Dear colleague,

Your lithium source sends vapour up a duct while argon flows down it, and you want to know how much of the vapour the argon holds back. The usual estimate is that lithium falls by the factor $\exp(-vL/D)$ over a length $L$, with $v$ the argon velocity and $D$ the diffusion coefficient of lithium in argon. It rests on a uniform argon velocity across the duct. Here I drop that assumption, replace it by the parabolic profile of viscous flow, and derive the first correction. The pressure independence survives, but the suppression becomes weaker.

## The model and the uniform-flow result

Take a straight circular duct of radius $a$ and area $A=\pi a^2$. The coordinate $z$ runs from the lithium source towards the protected side, and argon moves towards negative $z$ with speed $u(r)$, whose mean over the area is $v$. The premises are:

- lithium is dilute, and both gases behave as ideal continuum gases;
- temperature $T$ and pressure $p$ are uniform, and the flow is steady;
- the wall neither absorbs nor releases lithium;
- no net lithium passes through any cross-section.

The lithium flux density along $z$ is
$$j_z=-D\,\frac{\partial c}{\partial z}-u\,c ,$$
where $c$ is the lithium concentration. Write $\langle\cdot\rangle$ for the mean over the area. Zero net flux then requires
$$D\,\frac{d\langle c\rangle}{dz}=-\langle u c\rangle .$$

For uniform flow $u=v$, the right-hand side is $-v\langle c\rangle$, and integration gives
$$\frac{\langle c\rangle(L)}{\langle c\rangle(0)}=e^{-vL/D}.$$

For a dilute binary gas at fixed temperature, $D=K/p$ with $K$ independent of pressure. The molar argon flow is $Q=pvA/(R_gT)$, with $R_g$ the gas constant. Hence
$$\frac{vL}{D}=\frac{Q R_g T L}{A K},$$
and the pressure has cancelled. At fixed temperature and geometry, the molar flow sets the suppression.

## Where the assumption enters

It enters when $\langle uc\rangle$ is replaced by $v\langle c\rangle$. In general,
$$\langle uc\rangle=v\langle c\rangle+\big\langle (u-v)(c-\langle c\rangle)\big\rangle .$$

The last term is a covariance. It vanishes for uniform flow. With a parabolic profile it does not: lithium collects where the opposing argon is slow, so the covariance is negative and the mean barrier is weakened. The calculation below shows this and gives its size.

## The radial problem

For fully developed viscous flow with no slip at the wall, Poiseuille's law gives
$$u=v\,w(\rho),\qquad w=2(1-\rho^2),\qquad \rho=r/a,\qquad \langle w\rangle=1 .$$

The steady local balance is $D\nabla^2c+u\,\partial c/\partial z=0$. I look for a concentration that keeps its radial shape while it decays, $c=\phi(\rho)\,e^{-\kappa z}$, and I take both end planes of the length $L$ to lie where this form holds. Define
$$k=\kappa a,\qquad P=\frac{va}{D}.$$

Then
$$\frac1\rho\frac{d}{d\rho}\!\left(\rho\frac{d\phi}{d\rho}\right)=k\,(Pw-k)\,\phi,\qquad \phi'(1)=0,$$
with $\phi$ regular on the axis. The condition at $\rho=1$ expresses the tight wall. Averaging this equation gives $k\langle\phi\rangle=P\langle w\phi\rangle$, which is the zero-net-flux condition again.

The sign of the correction follows before any expansion. Since $\phi$ is a concentration profile, it is positive. Divide the radial equation by $\phi$, average over the area and integrate by parts. The wall term vanishes, and
$$k\,(P-k)=\left\langle\left(\frac{\phi'}{\phi}\right)^2\right\rangle .$$

The right-hand side is zero if $\phi$ is constant, and a constant $\phi$ would need $w$ to be constant. For the parabolic profile it is therefore positive, so $k<P$. Uniform flow corresponds to $k=P$. At the same mean velocity, the real profile of this model gives a slower decay.

## The first correction

For small $P$, put $\phi=1+P^2f$ with $\langle f\rangle=0$, and use the leading value $k=P$ on the right of the radial equation. At order $P^2$,
$$\frac1\rho(\rho f')'=w-1=1-2\rho^2 .$$

One integration, with regularity on the axis, gives
$$f'=\frac{\rho-\rho^3}{2},$$
which vanishes at the wall as required. A second integration and the zero-mean condition give
$$f=\frac{\rho^2}{4}-\frac{\rho^4}{8}-\frac1{12}.$$

This function rises from the axis to the wall. The lithium excess at the wall relative to the axis is $P^2/8$ at this order, in the region where argon moves slowly.

Now insert the profile in the zero-net-flux condition:
$$\frac kP=\langle w\phi\rangle=1+P^2\langle (w-1)f\rangle=1-\frac{P^2}{48}.$$

The quadratic identity gives the same result, because $\langle f'^2\rangle=1/48$ and hence $P-k=P^3/48$ to this order. The corrected suppression is
$$\boxed{\frac{\langle c\rangle(L)}{\langle c\rangle(0)}\simeq\exp\!\left[-\frac{vL}{D}\left(1-\frac{1}{48}\frac{v^2a^2}{D^2}\right)\right]}$$

The bracket holds through order $P^2$. Long ducts need care: the small fractional change multiplies the whole exponent $vL/D$, and the exponential then turns it into a factor in the transmitted lithium.

## Why pressure still drops out

The new parameter is
$$P=\frac{va}{D}=\frac{Q R_g T}{\pi a K}.$$

It too depends on molar flow and not on pressure. The same holds for the full radial problem, which contains $P$ and no other parameter. Within the stated premises, the suppression is thus pressure-independent for the parabolic profile to every order in $P$.

This has a consequence for your data. If you change the pressure at fixed $Q$ and $T$ and the suppression stays put, you have not shown that the flow is uniform. Both profiles predict that outcome.

## Lithium against argon at 20 Pa

Take a duct of radius 4 cm and length 30 cm at 600 K, with a mean argon velocity of 15 m/s. For the diffusion coefficient I use an assumed product $K=pD$ of 10 Pa m²/s, so the numbers below belong to this model. They give:

- $D$ = 0.500 m²/s and $Q$ = 3.02 × 10⁻⁴ mol/s;
- $P$ = 1.20 and a uniform-flow exponent $vL/D$ = 9;
- a uniform-flow suppression factor of 1.23 × 10⁻⁴.

The fractional correction to the exponent is $P^2/48$, or 3.0 percent. The exponent drops by 0.270 to 8.73, and the suppression factor becomes 1.62 × 10⁻⁴. The lithium reaching the protected side is therefore 1.31 times the uniform-flow estimate.

Since $P$ is not small here, I also solved the radial equation without expanding in $P$. Write $\phi=\sum_m b_m\rho^{2m}$ with $b_0=1$ and $b_{-1}=0$. The equation gives
$$4(m+1)^2b_{m+1}=k(2P-k)\,b_m-2kP\,b_{m-1},$$
and the tight wall requires $\sum_m m\,b_m=0$. Keeping terms through $\rho^{16}$, the root near $P$ is $k$ = 1.166. The transmitted lithium is then 1.29 times the uniform-flow estimate. The first correction $P^3/48$ reproduces the full deficit $P-k$ to within a tenth of that deficit.

The next table applies the first correction to changes of pressure and of flow.

| Pressure (Pa) | Molar flow (mol/s) | Velocity (m/s) | $D$ (m²/s) | $P$ | Uniform exponent | Corrected exponent |
|---|---|---|---|---|---|---|
| 20 | 3.02 × 10⁻⁴ | 15 | 0.500 | 1.20 | 9 | 8.73 |
| 40 | 3.02 × 10⁻⁴ | 7.50 | 0.250 | 1.20 | 9 | 8.73 |
| 20 | 1.51 × 10⁻⁴ | 7.50 | 0.500 | 0.600 | 4.50 | 4.47 |

Doubling the pressure at fixed molar flow halves both $v$ and $D$ and leaves both exponents alone. Halving the flow at fixed pressure halves the uniform exponent but divides the correction to it by eight, because that correction is $(L/a)P^3/48$.

## What to do with it

If you need the suppression that the uniform-flow formula promised, raise the molar flow. To first order the required fractional increase is $P^2/48$, the same 3.0 percent as above. Each further increase buys a little less than the simple formula says: the derivative of the corrected exponent with respect to $P$ is $(L/a)(1-P^2/16)$, so the marginal gain is reduced by three times the fractional loss in the exponent itself.

To test the profile, vary the flow at fixed temperature. Let $S=-\ln[\langle c\rangle(L)/\langle c\rangle(0)]$ and $g=R_gT/(\pi aK)$. The corrected result reads
$$\frac SQ=\frac{gL}{a}\left(1-\frac{g^2Q^2}{48}\right).$$

Plot $S/Q$ against $Q^2$. Uniform flow gives a horizontal line. The parabolic profile gives, at this order, a falling line whose intercept fixes $g$ and whose slope is then predicted with no further parameter. The flow scan can separate the two profiles where the pressure scan cannot.

$S/Q$ divided by its intercept $gL/a$, which equals $k/P$, is plotted against $P^2=g^2Q^2$ for a flow scan at fixed temperature and duct geometry. Uniform flow stays level while the parabolic profile falls, and the full radial solution gradually rises above the straight line of the first correction as the flow grows. The vertical line marks the worked example, $P$ = 1.20, where the two are still close.

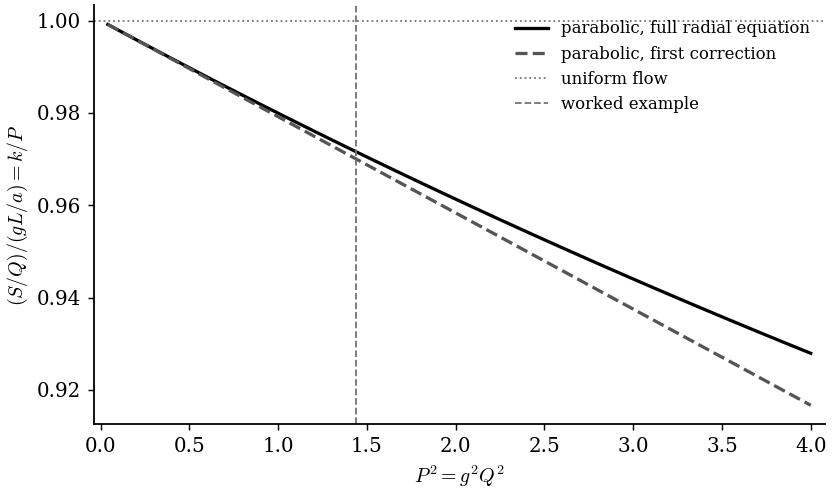

